**Conventions.** A linear molecule of $N$ atoms has its reference positions $z_i^0\hat z$ on the $z$ axis of a moving frame, with the centre of mass at the origin. The displacements are $\mathbf d_i=m_i^{-1/2}\sum_k \mathbf l_{ik}Q_k$, with $3N-5$ orthonormal vibrational vectors, each either a stretch (along $z$) or a bend (across $z$). These vectors are orthogonal to translations and to the two rotations of the reference, so

$$\sum_i m_i\mathbf d_i=0,\qquad \sum_i m_iz_i^0x_i=\sum_i m_iz_i^0y_i=0, \tag{1}$$

where $x_i,y_i$ are components of $\mathbf d_i$. Further, $P_k=-i\hbar\,\partial/\partial Q_k$, $\zeta^\alpha_{kl}=\sum_i(\mathbf l_{ik}\times\mathbf l_{il})_\alpha$ and $\pi_\alpha=\sum_{kl}\zeta^\alpha_{kl}Q_kP_l$. Translation is removed. Wavefunctions are confined to $I''>0$ (defined in note 2) and vanish at its boundary and at large $|Q_k|$.

## Note 1: where the constraint comes from

**Problem.** Two angles $\theta,\phi$ fix the direction of the axis. Add a third angle $\chi$ that turns the frame about its own $z$ axis. Which functions of $(\theta,\phi,\chi,Q)$ describe the molecule?

**Solution.** The reference positions lie on $z$, so a turn about $z$ leaves them in place. Raise $\chi$ by $\epsilon$ and turn all bending displacements by $-\epsilon$ within the frame: every atom stays where it was in space. A function $F$ of the atomic positions must therefore be unchanged by this double step.

Let $J_\alpha F$ be $-i\hbar$ times the rate of change of $F$ when the frame turns about its own axis $\alpha$ at fixed $Q$. Then $J_z=-i\hbar\,\partial/\partial\chi$, while $\pi_z$ generates the turn of the bends. Invariance reads

$$(J_z-\pi_z)F=0. \tag{2}$$

Successive turns about the frame's own axes multiply the rotation matrix from the right. This gives the anomalous sign $[J_x,J_y]=-i\hbar J_z$ and its cyclic partners.

## Note 2: why the inertia is a perfect square

**Problem.** Write the classical kinetic energy for frame angular velocity $\boldsymbol\omega$, with components along the frame axes.

**Solution.** Collect the mass-weighted velocities $\sqrt{m_i}\,(\boldsymbol\omega\times\mathbf r_i+\dot{\mathbf d}_i)$, with $\mathbf r_i=z_i^0\hat z+\mathbf d_i$, into one vector of $3N$ components. Its squared length is $2T$. Expand it in the orthonormal set of translations, two rotations and vibrations.

- **Translations:** the components vanish, by (1).
- **Rotation about $x$:** the unit vector has atomic parts $\sqrt{m_i}\,\hat x\times z_i^0\hat z/\sqrt{I_0}$, with $I_0=\sum_i m_i(z_i^0)^2$. The $\dot{\mathbf d}_i$ part drops out by (1), leaving
$$\frac{1}{\sqrt{I_0}}\Big[\omega_x\sum_i m_iz_i^0(z_i^0+d_{iz})-\omega_z\sum_i m_iz_i^0x_i\Big]=\frac{\omega_xI''}{\sqrt{I_0}} .$$
The rotation about $y$ gives $\omega_yI''/\sqrt{I_0}$ in the same way.
- **Vibration $k$:** $u_k=\dot Q_k+\sum_{\alpha l}\omega_\alpha\zeta^\alpha_{lk}Q_l$.

Here

$$I''=\sum_i m_iz_i^0(z_i^0+d_{iz})=I_0+\tfrac12\sum_s a_sQ_s,\qquad a_s=\Big(\frac{\partial I_{xx}}{\partial Q_s}\Big)_0 ,$$

and the sum runs over stretches, because bends have $d_{iz}=0$. Hence

$$2T=\frac{1}{\mu}(\omega_x^2+\omega_y^2)+\sum_ku_k^2,\qquad \mu=\frac{I_0}{(I'')^2}. \tag{3}$$

The component $\omega_z$ enters through $u_k$ alone.

## Note 3: from velocities to operators

**Problem.** Find the quantum mean kinetic energy in the enlarged set of coordinates, and show that $\pi_x$ and $\pi_y$ commute with $\mu$.

**Solution.** In a time $dt$,

$$dF=\frac{i}{\hbar}\Big[\sum_\alpha\omega_\alpha dt\,J_\alpha+\sum_kdQ_k\,P_k\Big]F .$$

Insert $dQ_k=u_kdt-\sum_{\alpha l}\omega_\alpha dt\,\zeta^\alpha_{lk}Q_l$:

$$dF=\frac{i\,dt}{\hbar}\Big[\sum_\alpha\omega_\alpha(J_\alpha-\pi_\alpha)+\sum_ku_kP_k\Big]F .$$

By (2) the $\omega_z$ term vanishes. The remaining velocities are those that (3) makes orthogonal, so the squared gradient follows from their coefficients. The volume element at fixed $\chi$ is $\mu^{-1}\sin\theta\,d\theta\,d\phi\prod_k dQ_k$: the terms by which $u_kdt$ differs from $dQ_k$ are multiples of $d\theta$ and $d\phi$ and leave the determinant unchanged. For functions obeying (2), integration over $\chi$ adds a common factor $2\pi$, which normalisation absorbs. With $d\tau=\sin\theta\,d\theta\,d\phi\,d\chi\prod_k dQ_k$,

$$\langle T\rangle=\frac12\int\frac{d\tau}{\mu}\Big[\mu\sum_{\alpha=x,y}|(J_\alpha-\pi_\alpha)F|^2+\sum_k|P_kF|^2\Big]. \tag{4}$$

For the commutator, note that the vector with atomic parts $\sqrt{m_i}\,z_i^0\hat z$ is orthogonal to translations and rotations. It is therefore vibrational and equals $\frac12\sum_sa_s\mathbf l_{is}$. Thus

$$\frac{i}{\hbar}[\pi_x,I'']=\sum_im_iz_i^0\,\hat z\cdot(\hat x\times\mathbf d_i)=\sum_im_iz_i^0y_i=0$$

by (1). The same holds for $\pi_y$, with $x_i$ in place of $y_i$ up to sign.

## Note 4: where the pseudopotential went

**Problem.** Pass to $\Psi=\mu^{-1/2}F$, which is normalised with $d\tau$, and read off $H$.

**Solution.** In the rotational part of (4), $F=\mu^{1/2}\Psi$, and $\mu$ commutes with $J_\alpha-\pi_\alpha$. These operators are Hermitian under $d\tau$, so integration by parts gives $\frac12\mu(J_\alpha-\pi_\alpha)^2$.

In the vibrational part put $g_k=\partial\ln I''/\partial Q_k$. Then

$$\frac{\hbar^2}{2}\int d\tau\,\Big|\frac{\partial\Psi}{\partial Q_k}-g_k\Psi\Big|^2=\frac{\hbar^2}{2}\int d\tau\Big[\Big|\frac{\partial\Psi}{\partial Q_k}\Big|^2+\Big(\frac{\partial g_k}{\partial Q_k}+g_k^2\Big)|\Psi|^2\Big].$$

The last bracket is $(\partial^2I''/\partial Q_k^2)/I''$. It vanishes because $I''$ is linear in the $Q_s$. No pseudopotential remains:

$$\boxed{H=\frac{\mu}{2}\big[(J_x-\pi_x)^2+(J_y-\pi_y)^2\big]+\frac12\sum_kP_k^2+V,\qquad (J_z-\pi_z)\Psi=0} \tag{5}$$

## Note 5: the constraint survives, and it limits $J$

**Problem.** Show that $H$ keeps physical states physical. Then find the rotational energy when $\mu$ is replaced by $1/I_0$ and $\pi_x,\pi_y$ are dropped.

**Solution.** A turn about $z$ maps bends to bends and rotates $(\pi_x,\pi_y)$ as a vector, so $[\pi_z,\pi_x]=i\hbar\pi_y$, whereas $[J_z,J_x]=-i\hbar J_y$. Together,

$$[J_z-\pi_z,\,J_x-\pi_x]=-i\hbar(J_y-\pi_y),\qquad [J_z-\pi_z,\,J_y-\pi_y]=i\hbar(J_x-\pi_x).$$

The sum of the two squares therefore commutes with $J_z-\pi_z$. So do $\mu$, $\sum_k P_k^2$ and $V$, which a turn of the bends about $z$ leaves unchanged.

Let $J_z=\hbar k$ and $\pi_z=\hbar l$. The constraint is $k=l$. The anomalous sign leaves the spectrum of $\mathbf J^2$ as $\hbar^2J(J+1)$ with $|k|\le J$. In the stated approximation

$$\frac{J_x^2+J_y^2}{2I_0}=\frac{\mathbf J^2-J_z^2}{2I_0}\;\to\; hcB\,[J(J+1)-l^2],\qquad J\ge|l|,\qquad B=\frac{h}{8\pi^2cI_0}. \tag{6}$$

The term $-l^2$ comes from the constraint; $H$ contains no rotational energy about $z$.

## Note 6: bending levels of a model N₂O

**Problem.** Take a linear N–N–O chain with masses 14.003 amu (N) and 15.995 amu (O), assumed distances $r_{12}$ = 1.1 Å (N–N) and $r_{23}$ = 1.2 Å (N–O), and an assumed harmonic bending wavenumber $\tilde\nu$ = 600 cm⁻¹. Find the levels with up to two bending quanta in the approximation of note 5, with the stretches in their ground states.

**Solution.** Measuring positions from the centre of mass gives

$$I_0=\frac{m_1m_2r_{12}^2+m_2m_3r_{23}^2+m_1m_3(r_{12}+r_{23})^2}{m_1+m_2+m_3}.$$

For the model, $I_0$ = 39.65 amu Å² and $B$ = 0.4252 cm⁻¹.

The bend is an isotropic oscillator in $(Q_x,Q_y)$. With $a_\pm=(a_x\mp ia_y)/\sqrt2$, its quanta obey $v=n_++n_-$ and $l=n_+-n_-$, so $l=v,v-2,\dots,-v$. Above the level $v=0$, $J=0$,

$$\frac{E}{hc}=v\tilde\nu+B[J(J+1)-l^2],\qquad J\ge|l| .$$

| $v$ | $l$ | $J$ | $E/hc$ (cm⁻¹) |
|---|---|---|---|
| 1 | ±1 | 1 | 600.43 |
| 1 | ±1 | 2 | 602.13 |
| 2 | 0 | 0 | 1200.00 |
| 2 | 0 | 2 | 1202.55 |
| 2 | ±2 | 2 | 1200.85 |

The state $v=1$ has no $J=0$ level, since $|l|=1$. For $v=2$ the $l=\pm2$ ladder starts at $J=2$. At that $J$ it lies $4B$ = 1.70 cm⁻¹ below the $l=0$ level. In this model the whole gap comes from $k=l$, because the harmonic bending energy is the same for both values of $|l|$.

At equal $J$, the levels with $|l|=1$ and $|l|=2$ lie below the $l=0$ level by $B$ and $4B$, and their ladders start only at $J=|l|$. The points show the rotational part $E/hc-v\tilde\nu$ for the model chain, with $B$ fixed at 0.4252 cm⁻¹. The line $BJ(J+1)$ only guides the eye between integer $J$.

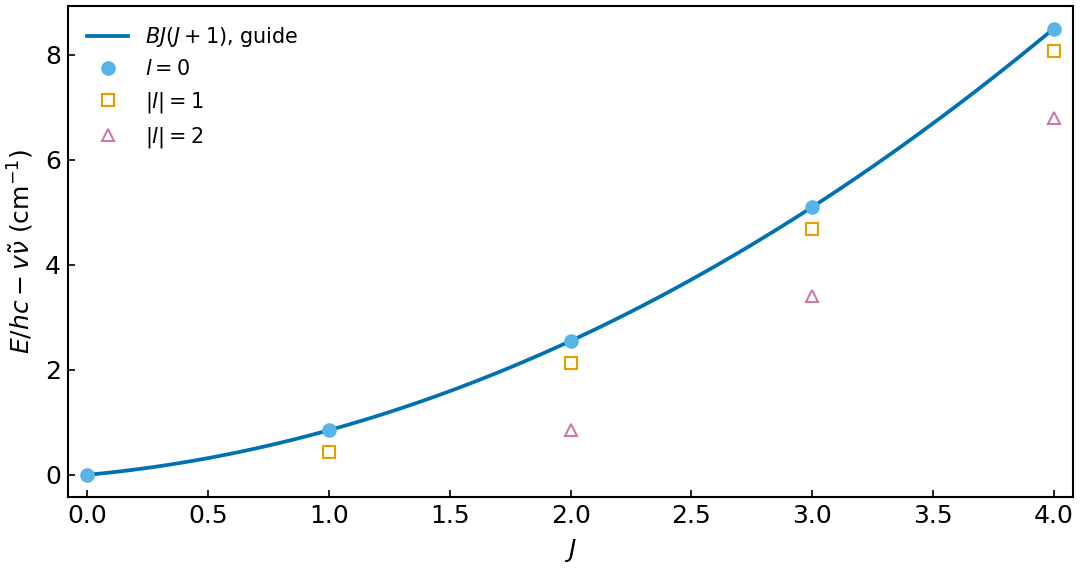

